A fit to self-energy data on the imaginary axis has two settings to respect: the noise $\epsilon$, the largest error allowed at any frequency, and the ratio $b/a$ of highest to lowest pole energy. The test case is a model function $f$ with 24 equally weighted poles from 5 to 200 eV. Its smaller substitutes keep only the leading eigenvectors of $P_{ij}=\sqrt{w_iw_j}/(x_i+x_j)$, with $x_i$ the pole positions and $w_i$ their weights. "Excluded" means that no function with $n$ poles can share a data set with $f$.

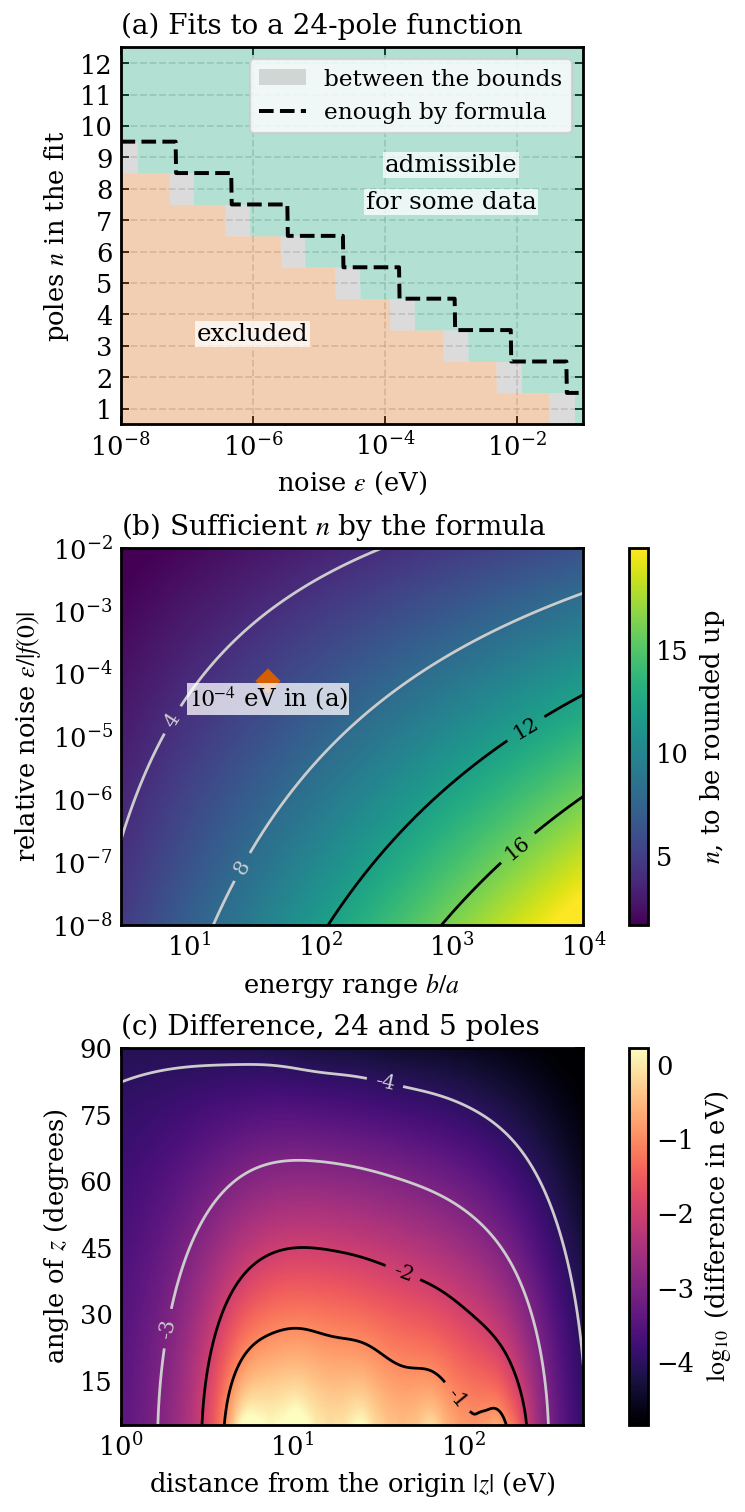

**Examiner:** Take $\epsilon=10^{-4}$ eV in panel (a). How many poles do you need?

**Student:** I go up from $10^{-4}$ to where the orange ends. Teal follows at once, without grey, so the lower and upper bounds give the same count. The dashed line asks for one pole more.

**Examiner:** What does better data buy?

**Student:** From $10^{-2}$ to $10^{-8}$ eV the orange edge climbs seven poles. That is $7/6\approx1.2$ poles per decimal digit. The eigenvalues of $P$ fall almost geometrically, so each new pole needs a fixed factor in precision.

**Examiner:** Now the other setting. Start at the diamond in panel (b).

**Student:** Moving right to the edge, I cross the 8 contour and stop just short of 12. Moving down to the edge, I also cross 8, but end farther from 12. So widening the range 250-fold raises the sufficient count more than almost four digits of precision do. With a wide range the eigenvalues fall more slowly, and fewer can be dropped.

**Examiner:** Panel (c) compares $f$ with its five-pole substitute. The imaginary axis is at 90°. Could exact data from $f$, with a tolerance of $10^{-4}$ eV, reject the substitute?

**Student:** No. The whole top edge lies beyond the $-4$ contour, on the dark side.

**Examiner:** And at $|z|=10$ eV, 15° above the real axis, how far apart are they?

**Student:** Still about $10^{-4}$ eV. Both functions are analytic there, so agreement on the axis carries over.

**Examiner:** Come down from the top edge at 10 eV and count the contours.

**Student:** Four, the last one labelled $-1$. So they differ by more than 0.1 eV, over a thousand times what I said. Analyticity would carry over exact equality, but a small difference can grow. Here, from $-3$ to $-1$, it grows tenfold for roughly every 20° of descent.

**Examiner:** Then someone continues such data to $|z|=10$ eV and claims an accuracy of 0.005 eV. When do you object?

**Student:** Whenever their angle lies below the $-2$ contour. There, two functions that both pass the test differ by more than 0.01 eV, so no single value can be within 0.005 eV of both.

**Examiner:** And above it?

**Student:** This pair gives no objection, but another admissible function might. One pair can refute an accuracy claim; to prove one, I would have to bound all admissible functions.